Dear Lena,

The strength of the random potential that can create disorder dots under your gate is set by the variance of the electron's potential energy. The stack enters that variance through its dielectric images as well as through the gate image. I first write out an attempt that uses the silicon permittivity everywhere, then repair it.

\section*{The model}

The carrier plane is the silicon--oxide interface, $z=0$. Silicon fills $z<0$, oxide fills $0<z<D$, and a metal gate at fixed voltage begins at $z=D$. Trapped charges $-e$ sit in the oxide at height $h$, at uncorrelated, uniformly distributed positions with mean sheet density $n_i$. The silicon is frozen out, so it holds no mobile charge, and the few electrons in the carrier plane are treated as point probes that do not screen. Energies are in SI form, and $U(r)$ is the potential energy of an electron at lateral distance $r$ from one trapped charge.

Your device has $n_i=0.001$~nm$^{-2}$, $h=1$~nm and $D=5$~nm. For silicon I take the compiled relative permittivity $\varepsilon_s=11.7$ (Ioffe Institute, 300~K) and assume that it holds at your operating temperature. For the oxide I assume $\varepsilon_{ox}=4$. The numbers below are therefore those of a model transistor.

For uncorrelated positions, Campbell's theorem gives the variance
\begin{equation}
\sigma^2=n_i\int d^2r\,U(r)^2 .
\label{campbell}
\end{equation}

\section*{Wrong attempt}

\textbf{This attempt is wrong.} The electron lives in silicon, so use the silicon permittivity everywhere. The gate then contributes one opposite image at height $2D-h$:
\begin{equation}
U_w(r)=\frac{e^2}{4\pi\varepsilon_0\varepsilon_s}
\left[\frac{1}{\sqrt{r^2+h^2}}-\frac{1}{\sqrt{r^2+(2D-h)^2}}\right].
\label{wrong}
\end{equation}
Write $a=h$, $b=2D-h$ and $s=r^2$. The integral of the squared bracket over the plane is
\begin{equation}
\pi\Big[\ln(s+a^2)+\ln(s+b^2)-4\ln\!\big(\sqrt{s+a^2}+\sqrt{s+b^2}\big)\Big]_0^\infty
=2\pi\ln\frac{(a+b)^2}{4ab}.
\end{equation}
Since $a+b=2D$, the attempt concludes
\begin{equation}
\sigma_w^2=2\pi n_i\left(\frac{e^2}{4\pi\varepsilon_0\varepsilon_s}\right)^2
\ln\frac{D^2}{h(2D-h)},
\label{wrongvar}
\end{equation}
which gives $\sigma_w=9.86$~meV for your dimensions.

\section*{The symptom}

Compute the mean shift instead of the variance. Averaged over random positions, the trapped charges act as a uniform sheet, and the attempt predicts
\begin{equation}
n_i\int d^2r\,U_w=\frac{n_i e^2(D-h)}{\varepsilon_0\varepsilon_s},
\end{equation}
or 6.19~meV. Gauss's law disagrees. The silicon is free of charge and the field vanishes deep inside it, so a uniform sheet produces no field below itself. The whole potential drop lies in the oxide between sheet and gate:
\begin{equation}
\langle U\rangle=\frac{n_i e^2(D-h)}{\varepsilon_0\varepsilon_{ox}},
\label{mean}
\end{equation}
or 18.1~meV. The attempt misses this capacitor result by the factor $\varepsilon_s/\varepsilon_{ox}=2.92$.

\section*{The faulty line}

The fault is Eq.~(\ref{wrong}). The integration after it is sound, and Eq.~(\ref{wrongvar}) is correct for a uniform medium of permittivity $\varepsilon_0\varepsilon_s$. In the stack, however, the normal displacement must be continuous at $z=0$. The potential of Eq.~(\ref{wrong}), continued to all $z<D$, has a continuous slope there, so its displacement jumps when the permittivity does. Equation~(\ref{wrong}) also divides the field of the trapped charge by $\varepsilon_s$, although that charge sits in oxide. The potential must instead obey Gauss's law with $\varepsilon_{ox}$ at the charge and keep the normal displacement continuous at the interface.

\section*{The mended derivation}

Use the transform $\tilde U(q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}U(r)$. Each component satisfies $\tilde U''=q^2\tilde U$ away from the charge. The solution that decays into the silicon, vanishes at the gate and satisfies both interface conditions at $z=0$ is
\begin{equation}
\tilde U(q,z)=
\begin{cases}
A\,e^{qz}, & z<0,\\
A\left[\cosh qz+(\varepsilon_s/\varepsilon_{ox})\sinh qz\right], & 0<z<h,\\
B\,\sinh q(D-z), & h<z<D.
\end{cases}
\end{equation}
At $z=h$ the function is continuous, and its slope below minus its slope above equals $e^2/(\varepsilon_0\varepsilon_{ox})$. Solving these two conditions for $A$, the value in the carrier plane, gives
\begin{equation}
\tilde U(q)=\frac{e^2}{\varepsilon_0 q}\,
\frac{\sinh q(D-h)}{\varepsilon_{ox}\cosh qD+\varepsilon_s\sinh qD}.
\label{transfer}
\end{equation}
As $q\to0$ this becomes $e^2(D-h)/(\varepsilon_0\varepsilon_{ox})$, which restores Eq.~(\ref{mean}).

To expose the images, define
\begin{equation}
\bar\varepsilon=\frac{\varepsilon_s+\varepsilon_{ox}}{2},\qquad
\kappa=\frac{\varepsilon_s-\varepsilon_{ox}}{\varepsilon_s+\varepsilon_{ox}} .
\end{equation}
Writing the hyperbolic functions as exponentials turns Eq.~(\ref{transfer}) into
\begin{equation}
\tilde U(q)=\frac{e^2}{2\varepsilon_0\bar\varepsilon q}\,
\frac{e^{-qh}-e^{-q(2D-h)}}{1-\kappa e^{-2qD}} .
\label{images}
\end{equation}
The numerator is the trapped charge with its first gate image. Expanding the denominator in powers of $\kappa$ generates the repeated images.

Parseval's theorem changes Eq.~(\ref{campbell}) into $\sigma^2=(n_i/2\pi)\int_0^\infty q\,dq\,\tilde U^2$, so
\begin{equation}
\sigma^2=2\pi n_i\left(\frac{e^2}{4\pi\varepsilon_0\bar\varepsilon}\right)^2 S,
\qquad
S=\int_0^\infty\frac{dq}{q}\,
\frac{\left[e^{-qh}-e^{-q(2D-h)}\right]^2}{\left[1-\kappa e^{-2qD}\right]^2}.
\label{integral}
\end{equation}
Because $|\kappa|<1$, the denominator expands as $(1-\kappa y)^{-2}=\sum_{m\ge1}m\kappa^{m-1}y^{m-1}$ with $y=e^{-2qD}$. In each term the exponentials have coefficients $1$, $1$ and $-2$, which sum to zero, so Frullani's integral applies:
\begin{equation}
S=\sum_{m=1}^{\infty}m\,\kappa^{m-1}
\ln\frac{m^2D^2}{[(m-1)D+h]\,[(m+1)D-h]} .
\label{series}
\end{equation}
Equations (\ref{integral}) and (\ref{series}) are the corrected result. For equal permittivities $\kappa=0$, the term $m=1$ alone survives, and the uniform-medium formula returns.

\section*{The size of the error}

For your dimensions $\kappa=0.490$ and $S=1.28$, which gives
\begin{equation}
\sigma=16.4\ \mathrm{meV}.
\end{equation}
The wrong attempt gave 9.86~meV. It is low by 6.58~meV, or 40.0 per cent of the corrected value. The variance itself must be multiplied by
\begin{equation}
\frac{\sigma^2}{\sigma_w^2}
=\left(\frac{\varepsilon_s}{\bar\varepsilon}\right)^2
\frac{S}{\ln\{D^2/[h(2D-h)]\}}
=2.22\times 1.25=2.78.
\end{equation}
The first factor corrects the strength of the direct charge and its first gate image; the second adds the repeated images.

Putting $\varepsilon_{ox}$ or $\bar\varepsilon$ in place of $\varepsilon_s$ does not rescue the old formula. With $\varepsilon_{ox}$ the attempt reproduces the mean shift, but it gives an rms energy of 28.8~meV, which is too high. With $\bar\varepsilon$ it gives 14.7~meV, which is too low because it keeps only the first term of a series whose terms are all positive when $\varepsilon_s>\varepsilon_{ox}$.

Would one of these uniform media serve for charges trapped at another height? The plot compares the rms energy from Eq.~(\ref{integral}) with the old formula for each of the three permittivities as $h$ varies, with $D=5$~nm, $n_i=0.001$~nm$^{-2}$, $\varepsilon_s=11.7$ and $\varepsilon_{ox}=4$ held fixed. At every height shown, the corrected curve runs above the one for $\bar\varepsilon$ and below the one for $\varepsilon_{ox}$, while the one for $\varepsilon_s$ is the lowest, so none of the three replaces the full result.

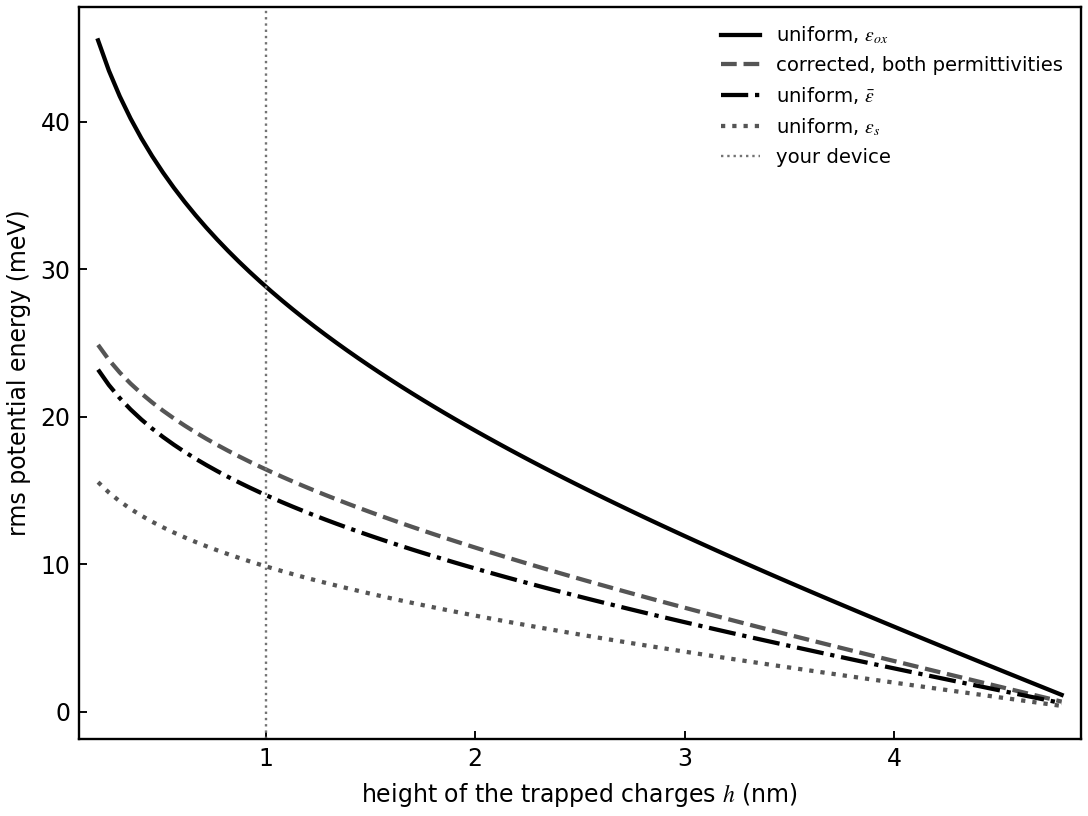

The reason is visible in Eq.~(\ref{transfer}). A uniform medium of relative permittivity $\varepsilon$ matches its $q\to0$ limit if $\varepsilon=\varepsilon_{ox}$, and its leading large-$q$ form if $\varepsilon=\bar\varepsilon$. Both conditions can hold together only when the two materials have equal permittivity. For your disorder estimate, please use Eq.~(\ref{integral}) with both permittivities.

Yours,\\
Henrik